\section{Decay of an isotope superlattice by long interstitial flights}

A silicon atom that is pushed off its lattice site, travels as a self-interstitial and re-enters the lattice elsewhere has made one \emph{flight}. Transport by flights is described by the rate $g$ at which a lattice atom is released and by a length $b$ that measures how far it travels. We derive the rate at which such flights erase a periodic modulation of the isotope composition, and we show how $g$ and $b$ follow separately from the decay of two harmonics of one superlattice.

\subsection{Premises and conventions}

Consider a silicon crystal at constant temperature, with $N$ lattice sites per unit volume, made of $^{28}$Si and $^{30}$Si. We call $^{30}$Si the tracer. The composition varies along one coordinate $x$, and the crystal is taken to be unbounded. The concentration of tracer atoms on lattice sites is $C_s(x,t)$, that of tracer atoms in the mobile interstitial state is $C_m(x,t)$, and the tracer fraction of the lattice is $c=C_s/N$. The model rests on five premises.

\begin{enumerate}
\item[(P1)] Position is a continuous variable, and the concentrations are averages over planes of constant $x$. The two isotopes have the same kinetic coefficients.
\item[(P2)] Self-interstitials of both isotopes together have a uniform, constant concentration $C_I$. Between exchanges an interstitial atom keeps its identity and diffuses isotropically with a constant diffusivity $D_I$.
\item[(P3)] An interstitial atom exchanges with a lattice atom at a constant rate $r$, independent of its history. It takes the site of that atom, which becomes an interstitial at the same position. The partner is chosen without regard to isotope or to earlier exchanges, so it is a tracer with probability $c(x,t)$.
\item[(P4)] Atoms leave and enter lattice sites by these exchanges and by no other process.
\item[(P5)] The mean duration of a flight is short compared with the mean time that an atom spends on a lattice site. The limit in which their ratio tends to zero is taken at fixed release rate and fixed flight length.
\end{enumerate}

The rate equations below use (P1)--(P4). Premise (P5) is added to obtain the decay law, and it is then lifted again to bound the error that it introduces.

A harmonic of spatial period $\Lambda$ has the wave number $k=2\pi/\Lambda$. Its decay rate $\Gamma$ refers to the amplitude, which varies as $e^{-\Gamma t}$. Fourier transforms and convolutions are defined by
\begin{equation}
\hat f(k)=\int_{-\infty}^{\infty}f(x)\,e^{-ikx}\,dx ,\qquad
(f*h)(x)=\int_{-\infty}^{\infty}f(x')\,h(x-x')\,dx' .
\end{equation}

\subsection{Rate equations for the tracer}

By (P3), exchanges occur at the rate $rC_I$ per unit volume. Each releases one of the $N$ lattice atoms in that volume, so the release rate per lattice atom is
\begin{equation}
g=\frac{rC_I}{N}.
\label{eq:fl-g}
\end{equation}
An atom therefore stays on a site for a mean time $1/g$ and in flight for a mean time $1/r$. The ratio named in (P5) is
\begin{equation}
\varepsilon=\frac{g}{r}=\frac{C_I}{N}.
\label{eq:fl-eps}
\end{equation}

An exchange between two atoms of the same isotope changes neither $C_s$ nor $C_m$. A mobile tracer is gained when a $^{28}$Si interstitial, of concentration $C_I-C_m$, exchanges with a tracer on the lattice. A mobile tracer is lost when it exchanges with a $^{28}$Si lattice atom, which is the partner with probability $1-C_s/N$. The net rate of transfer from the lattice to the mobile state is
\begin{equation}
r\,(C_I-C_m)\frac{C_s}{N}-r\,C_m\Bigl(1-\frac{C_s}{N}\Bigr)=gC_s-rC_m .
\label{eq:fl-net}
\end{equation}
The two terms in $C_mC_s$ cancel. The transfer is thus linear at any isotope fraction, and the tracer need not be dilute. Adding the diffusion of the mobile atoms from (P2), and no further term because of (P4), we obtain
\begin{align}
\frac{\partial C_s}{\partial t}&=-gC_s+rC_m ,
\label{eq:fl-cs}\\
\frac{\partial C_m}{\partial t}&=D_I\frac{\partial^2C_m}{\partial x^2}+gC_s-rC_m .
\label{eq:fl-cm}
\end{align}
The sum of these equations is a continuity equation for $C_s+C_m$ with the flux $-D_I\,\partial C_m/\partial x$, so the amount of tracer in one period of a superlattice is conserved.

\subsection{The displacement in one flight}

Because the rate $r$ is independent of history, a flight lasts longer than $\tau$ with probability $e^{-r\tau}$, and its duration has the probability density $re^{-r\tau}$. For a given duration, the displacement along $x$ has the Gaussian density of free diffusion, with variance $2D_I\tau$. Averaging over durations gives the density of the displacement in a complete flight,
\begin{equation}
p(x)=\int_0^\infty re^{-r\tau}\,
\frac{e^{-x^2/4D_I\tau}}{\sqrt{4\pi D_I\tau}}\,d\tau .
\label{eq:fl-pint}
\end{equation}
The integrand is positive and integrable over $x$ and $\tau$, so the Fourier transform may be taken under the integral. The transform of the Gaussian is $e^{-D_Ik^2\tau}$, and hence
\begin{equation}
\hat p(k)=\int_0^\infty r\,e^{-(r+D_Ik^2)\tau}\,d\tau
=\frac{r}{r+D_Ik^2}=\frac{1}{1+k^2b^2},
\label{eq:fl-phat}
\end{equation}
where we have defined the flight length
\begin{equation}
b=\sqrt{D_I/r}\,.
\label{eq:fl-b}
\end{equation}

To invert the transform, integrate a two-sided exponential separately over the two half-lines:
\begin{equation}
\int_{-\infty}^{\infty}\frac{e^{-|x|/b}}{2b}\,e^{-ikx}\,dx
=\frac12\Bigl(\frac{1}{1+ikb}+\frac{1}{1-ikb}\Bigr)
=\frac{1}{1+k^2b^2}.
\end{equation}
This equals \eqref{eq:fl-phat}. By the uniqueness of the Fourier transform,
\begin{equation}
p(x)=\frac{e^{-|x|/b}}{2b},\qquad
\langle|x|\rangle=b,\qquad
\langle x^2\rangle=2b^2 ,
\label{eq:fl-p}
\end{equation}
where the moments follow from $\int_0^\infty x^je^{-x/b}\,dx=j!\,b^{j+1}$. These moments fix the meaning of $b$: it is the mean absolute displacement along the normal to the layers. By isotropy the mean square displacement of a flight in three dimensions is $6b^2$.

\subsection{Decay rate of a harmonic}

We now apply (P5). Letting $\varepsilon\to0$ at fixed $g$ and $b$ means that $r$ and $D_I=rb^2$ grow together, while the density \eqref{eq:fl-p} stays unchanged. The duration of a flight then tends to zero, and a released atom re-enters the lattice at the instant of its release. Tracer atoms leave the position $x$ at the rate $gC_s(x,t)$ per unit volume. Those released at $x-x'$ arrive at $x$ with the probability density $p(x')$. Dividing this balance by $N$ gives
\begin{equation}
\frac{\partial c}{\partial t}=g\,(p*c-c).
\label{eq:fl-master}
\end{equation}

The convolution of $p$ with a plane wave is the same wave multiplied by a constant:
\begin{equation}
\int_{-\infty}^{\infty}p(x')\,e^{ik(x-x')}\,dx'=\hat p(k)\,e^{ikx}.
\end{equation}
Each harmonic therefore evolves independently of the others. Inserting $c=a(t)\,e^{ikx}$ in \eqref{eq:fl-master} gives $da/dt=-g[1-\hat p(k)]\,a$, and with \eqref{eq:fl-phat} we arrive at the decay law
\begin{equation}
\boxed{\;a(t)=a(0)\,e^{-\Gamma(k)t},\qquad
\Gamma(k)=g\,\frac{k^2b^2}{1+k^2b^2}\;}
\label{eq:fl-rate}
\end{equation}
under the premises (P1)--(P5). Since $p$ is even, $\hat p(k)=\langle\cos kx\rangle$. The rate is thus the product of the number of flights per atom and unit time, $g$, and the mean fraction $\langle1-\cos kx\rangle$ of an atom's contribution to the harmonic that one flight removes.

Write $u=k^2b^2$. The function $u/(1+u)$ has the positive derivative $1/(1+u)^2$, so $\Gamma$ rises monotonically with $|k|$. It starts from $\Gamma(0)=0$, which expresses the conservation of the mean composition.

\paragraph{Long periods.}
For $kb\ll1$ the expansion of \eqref{eq:fl-rate} is $\Gamma=gb^2k^2(1-k^2b^2+\dots)$. Fick's law, $\partial c/\partial t=D\,\partial^2c/\partial x^2$, gives a harmonic the decay rate $Dk^2$. Comparing the leading terms identifies the tracer diffusivity as
\begin{equation}
D=gb^2=D_I\,\frac{C_I}{N},
\label{eq:fl-D}
\end{equation}
where the second form follows from \eqref{eq:fl-g} and \eqref{eq:fl-b}. The exchange rate $r$ has cancelled in it. Frequent short flights and rare long flights with the same product $gb^2$ give the same decay in this limit.

\paragraph{Short periods.}
For $kb\gg1$ we use the rearranged form
\begin{equation}
\Gamma=g-\frac{g}{1+k^2b^2}\;\longrightarrow\;g .
\label{eq:fl-sat}
\end{equation}
The rate saturates at $g$. In this limit $\langle\cos kx\rangle$ tends to zero: one flight removes the whole mean contribution of an atom to the harmonic, and the amplitude decays at the rate at which atoms are released. The asymptotes $Dk^2$ and $g$ cross at $kb=1$, that is, at the period $\Lambda=2\pi b$, where $\Gamma=g/2$.

\paragraph{Apparent diffusivity.}
If a decay rate is converted to a diffusivity by Fick's law, the result is
\begin{equation}
D_{\mathrm{app}}(k)=\frac{\Gamma(k)}{k^2}=\frac{D}{1+k^2b^2}.
\label{eq:fl-Dapp}
\end{equation}
It is smaller than $D$ at every finite period. It reaches at least $9/10$ of $D$ when $k^2b^2\le1/9$, which requires $\Lambda\ge6\pi b$.

\subsection{The error made by omitting the flight time}

To justify the limit (P5), we solve \eqref{eq:fl-cs} and \eqref{eq:fl-cm} at finite $\varepsilon$. Put $C_s=s(t)\,e^{ikx}$ and $C_m=m(t)\,e^{ikx}$ with $k\neq0$. Since $D_Ik^2=ru$,
\begin{equation}
\frac{d}{dt}\begin{pmatrix}s\\ m\end{pmatrix}
=-\begin{pmatrix}g&-r\\ -g&r(1+u)\end{pmatrix}
\begin{pmatrix}s\\ m\end{pmatrix}.
\label{eq:fl-matrix}
\end{equation}
Solutions proportional to $e^{-\lambda t}$ exist when $\lambda$ is an eigenvalue of the matrix, that is, when
\begin{equation}
\lambda^2-[g+r(1+u)]\,\lambda+gru=0 .
\label{eq:fl-char}
\end{equation}
With $\lambda=gy$, division by $gr$ turns this into
\begin{equation}
P(y)\equiv\varepsilon y^2-(1+u+\varepsilon)\,y+u=0 .
\end{equation}
The discriminant is $(1+u+\varepsilon)^2-4\varepsilon u=(1+u-\varepsilon)^2+4\varepsilon>0$, and the sum and the product of the roots are positive. There are therefore two distinct positive rates $\lambda_-<\lambda_+$, of which the slower is
\begin{equation}
\lambda_-=\frac{2gu}{1+u+\varepsilon+\sqrt{(1+u+\varepsilon)^2-4\varepsilon u}} .
\label{eq:fl-slow}
\end{equation}
As $\varepsilon\to0$ the denominator tends to $2(1+u)$, and $\lambda_-$ tends to the rate \eqref{eq:fl-rate}.

For a bound at finite $\varepsilon$, evaluate $P$ at $y_0=u/(1+u)$ and at the smaller value $y_1=u/(1+u+\varepsilon)$:
\begin{equation}
P(y_0)=-\frac{\varepsilon u}{(1+u)^2}<0,\qquad
P(y_1)=\varepsilon y_1^2>0 .
\end{equation}
The parabola opens upward, so $y_0$ lies between the roots and $y_1$ lies below the smaller one. Since $y_0/y_1=1+\varepsilon/(1+u)<1+\varepsilon$, it follows that
\begin{equation}
\frac{\Gamma}{1+\varepsilon}<\lambda_-<\Gamma .
\label{eq:fl-bound}
\end{equation}
The sum of the roots of \eqref{eq:fl-char} is $g+r(1+u)$, and $\lambda_-<\Gamma<g$. The fast rate therefore obeys $\lambda_+>r(1+u)$, and the fast mode decays in less than the mean duration of a flight.

It remains to bound the weight of the fast mode. Let the interstitials start with the local isotope composition of the lattice, so that $m(0)=\varepsilon s(0)$. The first row of \eqref{eq:fl-matrix} then gives $ds/dt=0$ at $t=0$. The combination of the two modes that satisfies this condition is
\begin{equation}
\frac{s(t)}{s(0)}=e^{-\lambda_-t}
+\frac{\lambda_-}{\lambda_+-\lambda_-}\bigl(e^{-\lambda_-t}-e^{-\lambda_+t}\bigr).
\label{eq:fl-st}
\end{equation}
For $\varepsilon<1$ the second term lies between zero and $g/(r-g)=\varepsilon/(1-\varepsilon)$, because $\lambda_-<g$ and $\lambda_+>r$. For the first term, \eqref{eq:fl-bound} gives $\Gamma-\lambda_-<\varepsilon\lambda_-$. Together with the inequalities $1-e^{-z}\le z$ and $ze^{-z}\le1/e$, this yields
\begin{equation}
0\le e^{-\lambda_-t}-e^{-\Gamma t}
\le(\Gamma-\lambda_-)\,t\,e^{-\lambda_-t}\le\frac{\varepsilon}{e}.
\end{equation}
Adding the two bounds, we find
\begin{equation}
0\le\frac{s(t)}{s(0)}-e^{-\Gamma t}\le\frac{\varepsilon}{e}+\frac{\varepsilon}{1-\varepsilon}
\label{eq:fl-err}
\end{equation}
for all times and all wave numbers. By \eqref{eq:fl-eps}, the error of the decay law, as a fraction of the initial amplitude, is thus at most of the order of the number of interstitials per lattice site.

\subsection{A superlattice with abrupt interfaces}

Take a stack of period $L$ with layers of equal thickness. At $t=0$ the tracer fraction $c_0(x)$ is $\bar c+\Delta/2$ for $0<x<L/2$ and $\bar c-\Delta/2$ for $L/2<x<L$. The deviation from $\bar c$ is odd in $x$, so it has a sine series with the wave numbers $k_n=2\pi n/L$ and the coefficients
\begin{equation}
a_n(0)=\frac{4}{L}\int_0^{L/2}\frac{\Delta}{2}\,\sin k_nx\,dx
=\frac{\Delta}{\pi n}\bigl[1-(-1)^n\bigr].
\end{equation}
The even coefficients vanish. Applying \eqref{eq:fl-rate} to each odd harmonic gives
\begin{equation}
c(x,t)=\bar c+\frac{2\Delta}{\pi}\sum_{n\ \mathrm{odd}}\frac{\sin k_nx}{n}\,e^{-\Gamma_nt},
\qquad
\Gamma_n=g\,\frac{n^2u_1}{1+n^2u_1},
\label{eq:fl-series}
\end{equation}
with $u_1=(2\pi b/L)^2$.

\paragraph{Separating the rate from the length.}
The decay of one harmonic fixes one combination of $g$ and $b$. Two harmonics fix both, because the ratio
\begin{equation}
\rho=\frac{\Gamma_3}{\Gamma_1}=\frac{9\,(1+u_1)}{1+9u_1}
\label{eq:fl-ratio}
\end{equation}
is independent of $g$ and falls monotonically from the Fickian value $9$ at $u_1\to0$ to $1$ at $u_1\to\infty$. Solving for $u_1$ gives $u_1=(9-\rho)/[9(\rho-1)]$. With $g=\Gamma_1(1+u_1)/u_1$ we then obtain
\begin{equation}
b=\frac{L}{6\pi}\sqrt{\frac{9-\rho}{\rho-1}},\qquad
g=\frac{8\,\Gamma_3}{9-\rho}.
\label{eq:fl-invert}
\end{equation}
Since $\Gamma_nt=\ln[a_n(0)/a_n(t)]$, the two amplitudes before and after a single anneal of known duration determine both parameters.

\paragraph{Survival of the interface step.}
To see what saturation means in real space, use $\Gamma=g(1-\hat p)$ and expand the exponential:
\begin{equation}
e^{-\Gamma(k)t}=e^{-gt}\sum_{j=0}^{\infty}\frac{(gt)^j}{j!}\,\hat p(k)^j .
\end{equation}
By the convolution theorem, $\hat p^{\,j}$ is the transform of $p_j$, the $j$-fold convolution of $p$, which is the density of the total displacement after $j$ independent flights. Hence
\begin{equation}
c(x,t)=e^{-gt}c_0(x)+e^{-gt}\sum_{j=1}^{\infty}\frac{(gt)^j}{j!}\,(p_j*c_0)(x).
\label{eq:fl-poisson}
\end{equation}
The number of flights has a Poisson distribution with mean $gt$, and the first term represents the atoms that have not yet left their sites. Each flight adds $2b^2$ to the variance of the displacement, so that variance is $2gb^2t=2Dt$ at all times, as under Fick's law.

Each function $p_j*c_0$ is the convolution of a probability density with a function bounded by $0$ and $1$. It is therefore continuous and has the same bounds. By the Weierstrass test the sum in \eqref{eq:fl-poisson} converges uniformly in $x$, and so it is continuous too. The discontinuity at an interface comes from the first term, and its height is
\begin{equation}
c(0^+,t)-c(0^-,t)=\Delta\,e^{-gt}.
\label{eq:fl-step}
\end{equation}
The interface keeps an abrupt step that shrinks at the rate $g$, whatever the value of $b$. Under Fick's law the factors $e^{-Dk_n^2t}$ make the Fourier series uniformly convergent for every $t>0$, and the step disappears at once.

\paragraph{Contrast between the layers.}
Let $K(t)=c(L/4,t)-c(3L/4,t)$ be the difference in composition between the centres of adjacent layers. Setting $n=2l+1$ in \eqref{eq:fl-series} gives
\begin{align}
\frac{K(t)}{\Delta}&=\frac{4}{\pi}\sum_{l=0}^{\infty}\frac{(-1)^l}{2l+1}\,e^{-\Gamma_{2l+1}t}
\label{eq:fl-K0}\\
&=e^{-gt}+\frac{4}{\pi}\sum_{l=0}^{\infty}\frac{(-1)^l}{2l+1}
\bigl(e^{-\Gamma_{2l+1}t}-e^{-gt}\bigr),
\label{eq:fl-K}
\end{align}
where the second line uses the Leibniz series $\sum_l(-1)^l/(2l+1)=\pi/4$. Because $\Gamma_n$ increases towards $g$, the terms of the last sum alternate in sign and decrease in magnitude. The error of a partial sum is then smaller than the first omitted term.

\subsection{Numerical illustration}

Consider a model stack of pure $^{28}$Si and $^{30}$Si layers of equal thickness, so that $\Delta=1$, with the period $L=5$~nm. We assume a flight length $b=1$~nm, a release rate $g=0.001\ \mathrm{s^{-1}}$ and a mean flight duration $1/r=100$~ns. These three values are assumed parameters, and the results below are those of the model. The stack is annealed for $t=1000$~s, so that the mean number of flights per atom is $gt=1.0$.

Equation \eqref{eq:fl-eps} gives $\varepsilon=1.0 \times 10^{-10}$. By \eqref{eq:fl-err}, omitting the flight time changes each amplitude by at most $1.4 \times 10^{-10}$ of its initial value, and we use \eqref{eq:fl-rate}. The long-period diffusivity \eqref{eq:fl-D} is $D=1.0 \times 10^{-17}\ \mathrm{cm^2/s}$. The crossover period $2\pi b=6.28$~nm exceeds $L$, so even the fundamental lies on the short-period side of the crossover, with $u_1=1.58$. The table lists the first three odd harmonics. Its last two columns give the surviving fraction of the amplitude for transport by flights and for Fick's law with the same $D$.

\begin{center}
\begin{tabular}{cccccc}
\hline
$n$ & $k_nb$ & $\Gamma_n/g$ & $D_{\mathrm{app}}/D$ & $e^{-\Gamma_nt}$ & $e^{-Dk_n^2t}$\\
\hline
1 & $1.26$ & $0.612$ & $0.388$ & $0.542$ & $0.206$\\
3 & $3.77$ & $0.934$ & $0.0657$ & $0.393$ & $6.7 \times 10^{-7}$\\
5 & $6.28$ & $0.975$ & $0.0247$ & $0.377$ & $7.2 \times 10^{-18}$\\
\hline
\end{tabular}
\end{center}

The fundamental decays with the time constant $1/\Gamma_1=1630$~s, against $1/(Dk_1^2)=633$~s under Fick's law. Converting its decay rate to a diffusivity by \eqref{eq:fl-Dapp} underestimates $D$ by a factor of $2.58$. A period of at least $6\pi b=18.8$~nm would be needed to recover $9/10$ of $D$ in this way. The third and fifth harmonics both decay at rates within one tenth of the saturation value $g$. The ratio \eqref{eq:fl-ratio} is $\rho=1.53$ in place of the Fickian $9$, and inserting it with $\Gamma_3$ in \eqref{eq:fl-invert} returns the assumed $b$ and $g$.

How far from Fick's law do the harmonics of this stack lie? The figure shows the decay rate \eqref{eq:fl-rate} in units of $g$ against $kb$, together with its asymptotes $Dk^2$ and $g$, which cross at $kb=1$, and marks the first three odd harmonics for $L=5$~nm and $b=1$~nm. The fundamental lies just beyond the crossover, while the third and fifth harmonics lie close to the plateau $\Gamma=g$, far below the Fickian rate.

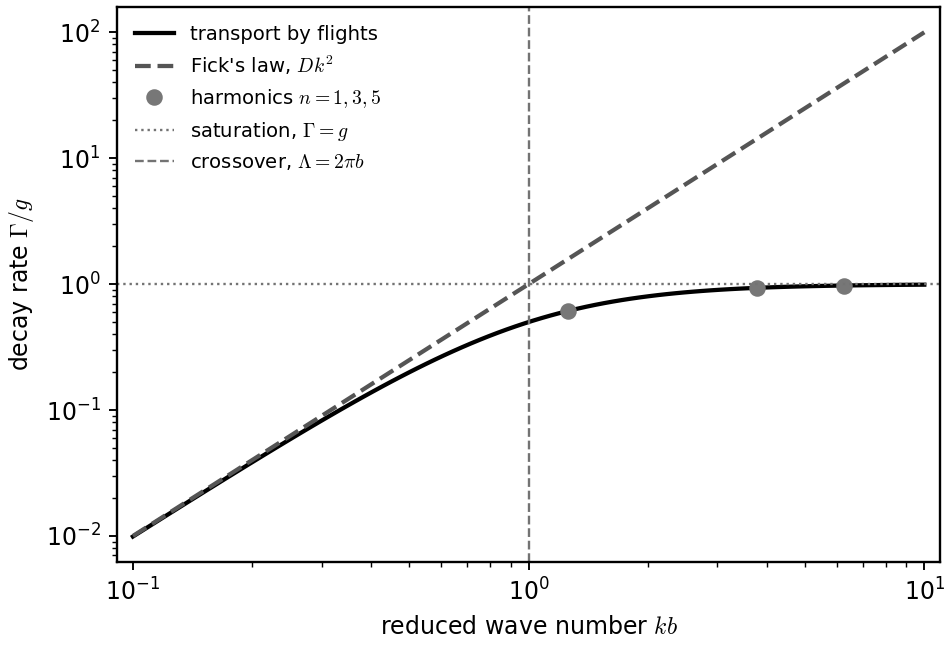

The first hundred terms of \eqref{eq:fl-K} give the contrast $K=0.581$ between the layer centres after the anneal. Fick's law, for which $\Gamma_n$ is replaced by $Dk_n^2$ in \eqref{eq:fl-K0}, gives $K=0.262$ and a continuous profile. With transport by flights the stack thus keeps more than twice the Fickian contrast at the same mean square displacement, and by \eqref{eq:fl-step} each interface still carries an abrupt step of $0.368$ in the $^{30}$Si fraction.